Dear colleague,

I shall construct a unitary operator that reverses the electric current and commutes with the Hamiltonian of quantum electrodynamics. From it follow the charge parity of photon states, Furry's theorem, a selection rule for annihilation into photons, and the absence of even powers of $Z\alpha$ from the vacuum-polarisation potential of a nucleus of charge number $Z$. I then evaluate the long-range part of that potential for your hydrogen-like bismuth ion.

\paragraph{Premises and conventions.}
I use Heaviside--Lorentz units with $\hbar=c=1$ and the metric $(+,-,-,-)$. The electron has mass $m$ and charge $-e$, with $e>0$ and $\alpha=e^2/4\pi$. In terms of the Pauli matrices $\sigma_i$ the Dirac matrices are
\begin{equation}
\gamma^0=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\qquad
\gamma^i=\begin{pmatrix}0&\sigma_i\\-\sigma_i&0\end{pmatrix}.
\end{equation}
I write $\bar\psi=\psi^\dagger\gamma^0$, a superscript $\mathsf T$ for transposition of spinor indices, and $\mathcal T$ for time ordering.

My first premise is that the theory consists of a Dirac field, quantised with anticommutators, and the electromagnetic field, quantised in the Coulomb gauge $\nabla\cdot\mathbf A=0$. The Hamiltonian is $H=H_0+H_I$, where $H_0$ sums the energies of free electrons, positrons and photons, and
\begin{equation}\label{HI}
H_I=-\int d^3x\,\mathbf j\cdot\mathbf A
+\frac12\int d^3x\,d^3y\,\frac{j^0(\mathbf x)\,j^0(\mathbf y)}{4\pi|\mathbf x-\mathbf y|}.
\end{equation}
The current is defined in antisymmetrised order, with a sum over the spinor indices $a,b$:
\begin{equation}\label{current}
j^\mu=-\frac e2\,\gamma^\mu_{ab}\left(\bar\psi_a\psi_b-\psi_b\bar\psi_a\right).
\end{equation}
In the interaction picture the fields are
\begin{equation}\label{psi}
\psi(x)=\sum_s\int\frac{d^3p}{(2\pi)^3\sqrt{2E}}
\left[b_{\mathbf ps}\,u_s(\mathbf p)\,e^{-ip\cdot x}+d^\dagger_{\mathbf ps}\,v_s(\mathbf p)\,e^{ip\cdot x}\right],
\end{equation}
\begin{equation}\label{A}
\mathbf A(x)=\sum_\lambda\int\frac{d^3k}{(2\pi)^3\sqrt{2|\mathbf k|}}
\left[a_{\mathbf k\lambda}\,\boldsymbol\epsilon_{\mathbf k\lambda}\,e^{-ik\cdot x}+a^\dagger_{\mathbf k\lambda}\,\boldsymbol\epsilon^*_{\mathbf k\lambda}\,e^{ik\cdot x}\right].
\end{equation}
Here $b$, $d$ and $a$ annihilate electrons, positrons and photons, $E=\sqrt{\mathbf p^2+m^2}$, and $\boldsymbol\epsilon_{\mathbf k\lambda}$ are the two transverse polarisation vectors. The electron spinor $u_s(\mathbf p)$ has upper components $\sqrt{E+m}\,\chi_s$ and lower components $\boldsymbol\sigma\cdot\mathbf p\,\chi_s/\sqrt{E+m}$, where $\chi_s$ is the two-component spinor with rest-frame spin projection $s=\pm\frac12$.

My second premise is perturbation theory, to any finite order, about the Fock vacuum $|0\rangle$, with a regularisation and renormalisation that preserve the symmetry constructed below. For closed fermion loops I shall show that Pauli--Villars subtraction does so. My third premise is that the nucleus, when it enters, is a static, spherical, classical charge distribution.

\paragraph{The current changes sign.}
The matrices $\gamma^0$ and $\gamma^2$ are symmetric, while $\gamma^1$ and $\gamma^3$ are antisymmetric. The matrix $C=i\gamma^2\gamma^0$ anticommutes with the first two and commutes with the other two. Hence
\begin{equation}\label{Cmatrix}
C^{-1}\gamma^\mu C=-\gamma^{\mu\mathsf T},\qquad C^{-1}=-C .
\end{equation}
The related matrix $B=C\gamma^0=i\gamma^2$ is real and symmetric, with $B^2=1$. I fix the positron spinors by
\begin{equation}\label{spinors}
v_s=C\bar u_s^{\mathsf T}=Bu_s^*,\qquad\text{so that}\qquad u_s=Bv_s^* .
\end{equation}
This choice is admissible: transposing $\bar u_s(\gamma\cdot p-m)=0$ and using \eqref{Cmatrix} gives $(\gamma\cdot p+m)v_s=0$, and the unitary matrix $B$ preserves norms and orthogonality.

Now define the charge-conjugation operator $\mathcal C$ on the fermion states by
\begin{equation}\label{swap}
\mathcal C\,b_{\mathbf ps}\,\mathcal C^{-1}=d_{\mathbf ps},\qquad
\mathcal C\,d_{\mathbf ps}\,\mathcal C^{-1}=b_{\mathbf ps},\qquad
\mathcal C|0\rangle=|0\rangle .
\end{equation}
The exchange preserves the anticommutators and the vacuum, so it is unitary, and applied twice it gives the identity. It leaves the fermion part of $H_0$ unchanged because electrons and positrons have the same energy at the same momentum. Inserting \eqref{swap} into \eqref{psi} and using \eqref{spinors}, you obtain the first of the relations
\begin{equation}\label{Cpsi}
\mathcal C\psi\,\mathcal C^{-1}=B\psi^{\dagger\mathsf T}=C\bar\psi^{\mathsf T},\qquad
\mathcal C\bar\psi\,\mathcal C^{-1}=-\psi^{\mathsf T}C^{-1}.
\end{equation}
The second is the adjoint of the first multiplied by $\gamma^0$, since $B\gamma^0=C=-C^{-1}$. The first term of the current therefore transforms as
\begin{equation}
\mathcal C\,\bar\psi\gamma^\mu\psi\,\mathcal C^{-1}
=-\psi^{\mathsf T}C^{-1}\gamma^\mu C\,\bar\psi^{\mathsf T}
=\psi^{\mathsf T}\gamma^{\mu\mathsf T}\bar\psi^{\mathsf T}
=\gamma^\mu_{ab}\,\psi_b\bar\psi_a .
\end{equation}
This is the second term in \eqref{current}. Because the exchange squares to the identity, the second term goes into the first, and their difference changes sign:
\begin{equation}\label{Cj}
\mathcal C\,j^\mu\,\mathcal C^{-1}=-j^\mu .
\end{equation}

\paragraph{The photon is odd.}
I extend $\mathcal C$ by a unitary factor that acts on the photon states and leaves their vacuum unchanged, and I require the product to commute with $H_0$ and with $H_I$. The Coulomb term of \eqref{HI} is quadratic in the current and is already invariant. Put $\mathbf A'=\mathcal C\mathbf A\,\mathcal C^{-1}$, which is a transverse field built from photon operators. By \eqref{Cj} the first term of \eqref{HI} becomes $+\int d^3x\,\mathbf j\cdot\mathbf A'$, so invariance demands
\begin{equation}\label{demand}
\int d^3x\;\mathbf j\cdot(\mathbf A'+\mathbf A)=0 .
\end{equation}
To remove the current from this condition, take its matrix element between one-electron states of initial momentum $-\mathbf k/2$ and final momentum $\mathbf k/2$. With the spinors given above,
\begin{equation}
\bar u_{s'}(\mathbf k/2)\,\boldsymbol\gamma\,u_s(-\mathbf k/2)
=\tfrac12\,\chi_{s'}^\dagger\,[\boldsymbol\sigma\cdot\mathbf k,\boldsymbol\sigma]\,\chi_s
=i\,\chi_{s'}^\dagger(\boldsymbol\sigma\times\mathbf k)\,\chi_s ,
\end{equation}
and \eqref{demand} becomes an equation for photon operators alone:
\begin{equation}
\chi_{s'}^\dagger(\boldsymbol\sigma\times\mathbf k)\,\chi_s\cdot
\int d^3x\,e^{-i\mathbf k\cdot\mathbf x}\,(\mathbf A'+\mathbf A)=0 .
\end{equation}
As $s$ and $s'$ run over their values, the vectors $\chi_{s'}^\dagger\boldsymbol\sigma\chi_s$ span all three directions, so their cross products with $\mathbf k$ span the plane perpendicular to $\mathbf k$. Both transverse Fourier components of $\mathbf A'+\mathbf A$ thus vanish for every $\mathbf k\neq0$, and the gauge condition excludes a longitudinal one. Since $\mathcal C$ commutes with $H_0$, this holds at all times, and hence for the positive and negative frequencies in \eqref{A} separately:
\begin{equation}\label{CA}
\mathcal C\mathbf A\,\mathcal C^{-1}=-\mathbf A,\qquad
\mathcal C\,a^\dagger_{\mathbf k\lambda}\,\mathcal C^{-1}=-a^\dagger_{\mathbf k\lambda}.
\end{equation}
The required factor exists: it is $(-1)^{N_\gamma}$, with $N_\gamma$ the photon number operator, which commutes with $H_0$ and anticommutes with every $a$ and $a^\dagger$. The complete operator satisfies
\begin{equation}\label{symmetry}
\mathcal C=\mathcal C^\dagger=\mathcal C^{-1},\qquad [\mathcal C,H_0]=[\mathcal C,H_I]=0 .
\end{equation}
Its eigenvalue, $+1$ or $-1$, is the charge parity, and by \eqref{symmetry} it is conserved. For a state $|n\gamma\rangle=a^\dagger_{\mathbf k_1\lambda_1}\cdots a^\dagger_{\mathbf k_n\lambda_n}|0\rangle$, moving $\mathcal C$ through to the vacuum gives one minus sign for each creation operator:
\begin{equation}\label{photons}
\mathcal C\,|n\gamma\rangle=(-1)^n\,|n\gamma\rangle .
\end{equation}
The sign is independent of momenta and polarisations, so it also holds for every superposition of $n$-photon states.

\paragraph{Furry's theorem.}
Let $|\Omega\rangle$ be the interacting vacuum and $J^\mu$ the current in the Heisenberg picture of $H$. The Gell-Mann--Low formula gives
\begin{equation}
G_n\equiv\langle\Omega|\mathcal T\,J^{\mu_1}(x_1)\cdots J^{\mu_n}(x_n)|\Omega\rangle
=\frac{\langle0|\mathcal T\,j^{\mu_1}(x_1)\cdots j^{\mu_n}(x_n)\,e^{-i\int H_I\,dt}|0\rangle}
{\langle0|\mathcal T\,e^{-i\int H_I\,dt}|0\rangle}.
\end{equation}
Expand the exponential in the numerator and insert $\mathcal C^{-1}\mathcal C$ between all neighbouring factors. The operator $\mathcal C$ is linear and changes no time argument, so it does not disturb the ordering. The vacuum and each $H_I$ are unchanged, and each of the $n$ explicit currents changes sign. Therefore $G_n=(-1)^nG_n$, that is,
\begin{equation}\label{furry}
G_n=0\qquad\text{for odd }n
\end{equation}
in every order of perturbation theory. This is Furry's theorem. The scattering operator $\mathcal S=\mathcal T\exp(-i\int H_I\,dt)$ commutes with $\mathcal C$ for the same reason. Letting $\mathcal C$ act to the left and to the right in $\langle n'\gamma|\mathcal C\mathcal S|n\gamma\rangle$ then shows, with \eqref{photons}, that $n$ photons cannot turn into $n'$ photons when $n+n'$ is odd.

The cancellation can be located in individual diagrams. The electron propagator is
\begin{equation}
S_F(x-y)=\int\frac{d^4p}{(2\pi)^4}\,
\frac{i(\gamma\cdot p+m)}{p^2-m^2+i0}\,e^{-ip\cdot(x-y)} .
\end{equation}
Equation \eqref{Cmatrix} and the substitution $p\to-p$ give $C^{-1}S_F(x-y)\,C=S_F(y-x)^{\mathsf T}$. Apart from a factor that is the same for every ordering of its vertices, a closed fermion loop with $n$ vertices is
\begin{equation}
\Lambda(1,2,\dots,n)=\mathrm{tr}\left[\gamma^{\mu_1}S_F(x_1-x_2)\,\gamma^{\mu_2}\cdots\gamma^{\mu_n}S_F(x_n-x_1)\right].
\end{equation}
Insert $CC^{-1}$ between all factors. Each vertex matrix turns into minus its transpose, and each propagator into its transpose with reversed argument. A product of transposes is the transpose of the product in reverse order, and transposition leaves the trace unchanged. After one cyclic shift you have
\begin{equation}\label{loop}
\begin{aligned}
\Lambda(1,2,\dots,n)
&=(-1)^n\,\mathrm{tr}\left[\gamma^{\mu_1}S_F(x_1-x_n)\,\gamma^{\mu_n}\cdots\gamma^{\mu_2}S_F(x_2-x_1)\right]\\
&=(-1)^n\,\Lambda(1,n,\dots,2).
\end{aligned}
\end{equation}
For $n\geq3$ the two directions round the loop are distinct Wick contractions, and both occur in the amplitude. They cancel for odd $n$ and are equal for even $n$. For $n=1$ the loop equals its own negative and vanishes. Equation \eqref{loop} holds for any mass, so it holds for each term of a Pauli--Villars subtraction, which combines the same loop at several masses. It also makes no reference to what is attached to the vertices. You may therefore omit every closed fermion loop with an odd number of vertices, whether these join real photons, virtual photons or an external field.

\paragraph{Annihilation of a fermion with its antifermion.}
To couple the two spins I need $b^\dagger$ and $d^\dagger$ to rotate alike. The spin matrices $\boldsymbol\Sigma=\mathrm{diag}(\boldsymbol\sigma,\boldsymbol\sigma)$ obey $B\boldsymbol\Sigma^*B=-\boldsymbol\Sigma$, so a spinor rotation $D=\exp(-i\boldsymbol\theta\cdot\boldsymbol\Sigma/2)$ obeys $BD^*B=D$. The conjugate field in \eqref{Cpsi} thus rotates as $\psi$ does. Hence $\mathcal C$ commutes with rotations, and $s$ denotes the same spin projection for both particles.

A pair with zero total momentum, orbital angular momentum $L$ and total spin $S$ is described by
\begin{equation}
|\Psi\rangle=\sum_{s,s'}\int d^3p\;f_{ss'}(\mathbf p)\,b^\dagger_{\mathbf ps}\,d^\dagger_{-\mathbf p\,s'}|0\rangle ,
\end{equation}
where $f$ is a sum of products of a radial function, a spherical harmonic of degree $L$ and a spin function of total spin $S$. Reversing $\mathbf p$ multiplies the harmonic by $(-1)^L$. Exchanging $s$ and $s'$ gives $(-1)^{S+1}$, because the singlet is antisymmetric and the triplet symmetric. Together,
\begin{equation}\label{exchange}
f_{s's}(-\mathbf p)=(-1)^{L+S+1}f_{ss'}(\mathbf p).
\end{equation}
By \eqref{swap}, $\mathcal C$ replaces the two creation operators by $d^\dagger_{\mathbf ps}b^\dagger_{-\mathbf p\,s'}=-b^\dagger_{-\mathbf p\,s'}d^\dagger_{\mathbf ps}$. Renaming $\mathbf p\to-\mathbf p$ and $s\leftrightarrow s'$ restores their original form and leaves the wave function $-f_{s's}(-\mathbf p)$. With \eqref{exchange},
\begin{equation}\label{pair}
\mathcal C\,|\Psi\rangle=(-1)^{L+S}\,|\Psi\rangle .
\end{equation}
Now evaluate $\langle n\gamma|\mathcal C\,e^{-iHt}|\Psi\rangle$ in two ways, to the left with \eqref{photons} and to the right with \eqref{symmetry} and \eqref{pair}. The difference of the two results is
\begin{equation}\label{rule}
\left[(-1)^n-(-1)^{L+S}\right]\langle n\gamma|e^{-iHt}|\Psi\rangle=0 .
\end{equation}
The pair can therefore decay into $n$ photons only if $(-1)^{L+S}=(-1)^n$. No value of the mass or charge was used, so this necessary condition holds for any Dirac fermion that meets my premises. A single photon cannot carry positive energy with zero momentum. The smallest photon number left open is thus two for a ${}^1S_0$ state and three for a ${}^3S_1$ state.

By \eqref{Cj}, $\mathcal C$ reverses the total charge, so a state of definite nonzero charge has no charge parity. The rule \eqref{rule} therefore does not apply to the radiative transitions of the bound electron in your ion.

\paragraph{The vacuum around a nucleus.}
Let the nuclear potential be $\Phi=Ze\,\varphi(r)$, with $\varphi=1/(4\pi r)$ outside the nucleus. I treat $Z$ as a continuous parameter and hold the shape $\varphi$ fixed. The Hamiltonian becomes $H(Z)=H+\int d^3x\,j^0\Phi$. Since $\Phi$ is a numerical function, $\mathcal C$ does not act on it, and
\begin{equation}
\mathcal C\,H(Z)\,\mathcal C^{-1}=H(-Z).
\end{equation}
Treat the nuclear term as a perturbation of $H$. The Gell-Mann--Low formula gives the charge density induced in the vacuum as
\begin{equation}
\rho(\mathbf x;Z)=
\frac{\langle\Omega|\mathcal T\,J^0(x)\exp\left(-i\int d^4y\,J^0\Phi\right)|\Omega\rangle}
{\langle\Omega|\mathcal T\exp\left(-i\int d^4y\,J^0\Phi\right)|\Omega\rangle}.
\end{equation}
The term of order $Z^N$ contains $N+1$ currents in the numerator and $N$ currents in the denominator. By \eqref{furry} the numerator is odd in $Z$ and the denominator is even. Order by order, then, $\rho(\mathbf x;-Z)=-\rho(\mathbf x;Z)$, and the same holds for the potential energy of an electron in the field of this density,
\begin{equation}
U(r)=-e\int d^3y\,\frac{\rho(\mathbf y;Z)}{4\pi|\mathbf x-\mathbf y|},\qquad r=|\mathbf x| .
\end{equation}
From here on I keep a single fermion loop without internal photon lines. Each of its $N$ nuclear vertices supplies $e\Phi=4\pi Z\alpha\,\varphi$. The remaining vertex and the prefactor of $U$ supply $e^2=4\pi\alpha$. Consequently
\begin{equation}\label{odd}
U(r)=\alpha\left[(Z\alpha)\,U_1(r)+(Z\alpha)^3\,U_3(r)+(Z\alpha)^5\,U_5(r)+\cdots\right],
\end{equation}
with functions $U_N$ that depend on $m$ and the nuclear shape but not on $Z$. The first term, after charge renormalisation, is the Uehling potential. The sum of the others is the Wichmann--Kroll potential $U_{\mathrm{WK}}$. It contains only odd powers of $Z\alpha$ and begins with the loop of four vertices, since the loops of three and five vertices that would give $(Z\alpha)^2$ and $(Z\alpha)^4$ cancel by \eqref{loop}.

\paragraph{The long-range Wichmann--Kroll potential.}
To obtain the coefficients I add the premises that the point lies outside the nucleus at $r\gg1/m$, that the electric field $\mathcal E$ there satisfies $e\mathcal E\ll m^2$, and that terms containing gradients of the field are dropped. The loop is then described at each point by the renormalised Heisenberg--Euler Lagrangian of a constant electric field,
\begin{equation}
\mathcal L=\frac{\mathcal E^2}{2}-\frac1{8\pi^2}\int_0^\infty\frac{d\tau}{\tau^3}\,e^{-m^2\tau}
\left[e\mathcal E\tau\cot(e\mathcal E\tau)-1+\frac{(e\mathcal E\tau)^2}{3}\right],
\end{equation}
understood as a power series in $e\mathcal E/m^2$. With $z\cot z=1-z^2/3-z^4/45-2z^6/945-\cdots$, the first two surviving terms require the integrals of $\tau e^{-m^2\tau}$ and $\tau^3e^{-m^2\tau}$, which are $1/m^4$ and $6/m^8$. Thus
\begin{equation}
\mathcal L=\frac{\mathcal E^2}{2}+\frac{(e\mathcal E)^4}{360\pi^2m^4}+\frac{(e\mathcal E)^6}{630\pi^2m^8}+\cdots ,
\end{equation}
where the two corrections are the loops with four and six vertices.

Varying the electrostatic potential gives Gauss's law for the displacement $\partial\mathcal L/\partial\mathcal E$, which by spherical symmetry equals $Ze/(4\pi r^2)$. In terms of $w=e\mathcal E/m^2$ and $w_0=Z\alpha/(mr)^2$ this reads
\begin{equation}
w_0=w+\frac{2\alpha}{45\pi}\,w^3+\frac{4\alpha}{105\pi}\,w^5+\cdots .
\end{equation}
One loop means first order in $\alpha$ at fixed $Z\alpha$, so I may replace $w$ by $w_0$ in the correction terms:
\begin{equation}
w-w_0=-\frac{2\alpha}{45\pi}\,w_0^3-\frac{4\alpha}{105\pi}\,w_0^5-\cdots .
\end{equation}
The induced potential is the integral of the induced field from $r$ to infinity. Multiplying it by the electron charge gives $U_{\mathrm{WK}}=-m^2\int_r^\infty(w-w_0)\,dr'$. The integrals of $r'^{-6}$ and $r'^{-10}$ supply the factors $1/5$ and $1/9$, and
\begin{equation}\label{tail}
U_{\mathrm{WK}}(r)=\frac{\alpha m}{\pi}
\left[\frac{2}{225}\,\frac{(Z\alpha)^3}{(mr)^5}+\frac{4}{945}\,\frac{(Z\alpha)^5}{(mr)^9}+\cdots\right].
\end{equation}
This has the form \eqref{odd}. Both terms are positive and decrease outwards, so they repel the electron.

For a level shift I assume a model in which the cubic term of \eqref{tail} acts at all radii, in first-order perturbation theory, on a Dirac state of a point nucleus. I take the circular state with principal quantum number $\nu$ and total angular momentum $\nu-\frac12$. Both of its radial components are proportional to $r^{\eta-1}e^{-\beta r}$, with $\eta=\sqrt{\nu^2-(Z\alpha)^2}$ and $\beta=Z\alpha\,m/\nu$. The normalised radial probability density is therefore
\begin{equation}
P(r)=\frac{(2\beta)^{2\eta+1}}{\Gamma(2\eta+1)}\,r^{2\eta}e^{-2\beta r}.
\end{equation}
For $\eta>2$, Euler's integral gives $\int_0^\infty P\,r^{-5}dr=(2\beta)^5\,\Gamma(2\eta-4)/\Gamma(2\eta+1)$, so the shift is
\begin{equation}\label{shift}
\Delta E=\frac{2\alpha m}{225\pi}\,(Z\alpha)^3\left(\frac{2Z\alpha}{\nu}\right)^5
\frac{\Gamma(2\eta-4)}{\Gamma(2\eta+1)} .
\end{equation}
The wave function contributes five further powers of $Z\alpha$, and $\Delta E$ begins at order $\alpha(Z\alpha)^8m$. When you compare ions of different $Z$, the restriction to odd powers thus applies to the potential and does not carry over to the level shift.

\paragraph{Hydrogen-like bismuth.}
For $Z=83$ the coupling is $Z\alpha=0.6057$. The unit of length $1/m$ is the reduced Compton wavelength, $0.386$~pm. At the radius $r_0=10/m=3.86$~pm the field parameter is $w_0=0.00606$. There the $(Z\alpha)^3$ term of \eqref{tail} is $23.4~\mu$eV and the $(Z\alpha)^5$ term is $0.410$~neV, while the $(Z\alpha)^2$ and $(Z\alpha)^4$ terms are zero by Furry's theorem.

The radius $r$ is varied in the figure, which shows the two terms of \eqref{tail} for $Z=83$ on logarithmic axes, with $r_0$ marked. Both are repulsive, and they fall as $r^{-5}$ and $r^{-9}$. The $(Z\alpha)^5$ term is only $1.7 \times 10^{-5}$ of the cubic term at $r_0$, and you see the gap between them widen outwards.

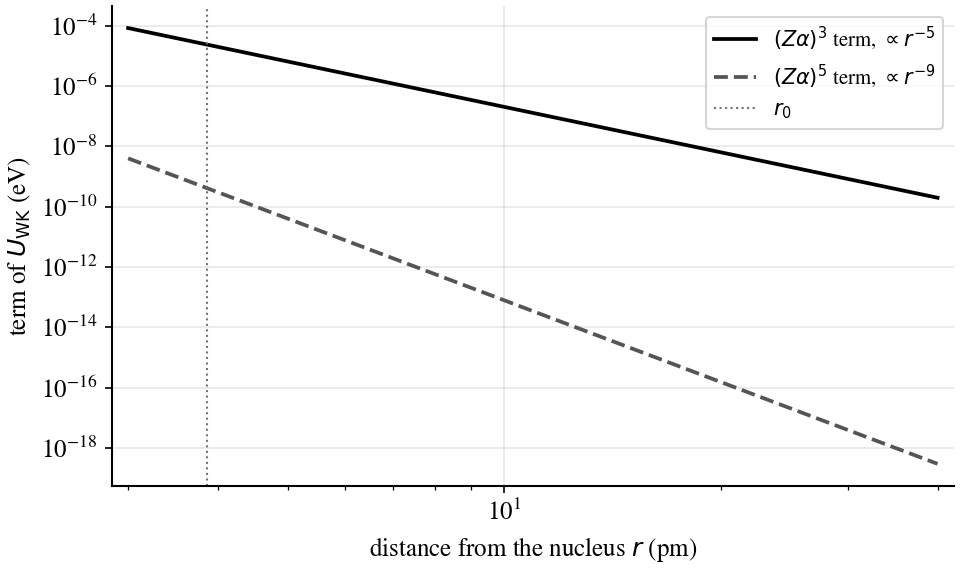

The circular state with $\nu=6$ has $\eta=5.969$ and a mean radius $(2\eta+1)/(2\beta)=24.7$~pm. Radii below $r_0$ contribute $0.13$ per cent of the integral $\int_0^\infty P\,r^{-5}dr$, and the rest comes from radii at which the field is weaker than at $r_0$. In this model, by \eqref{shift}, the Wichmann--Kroll potential raises the level by $\Delta E=8.54$~neV.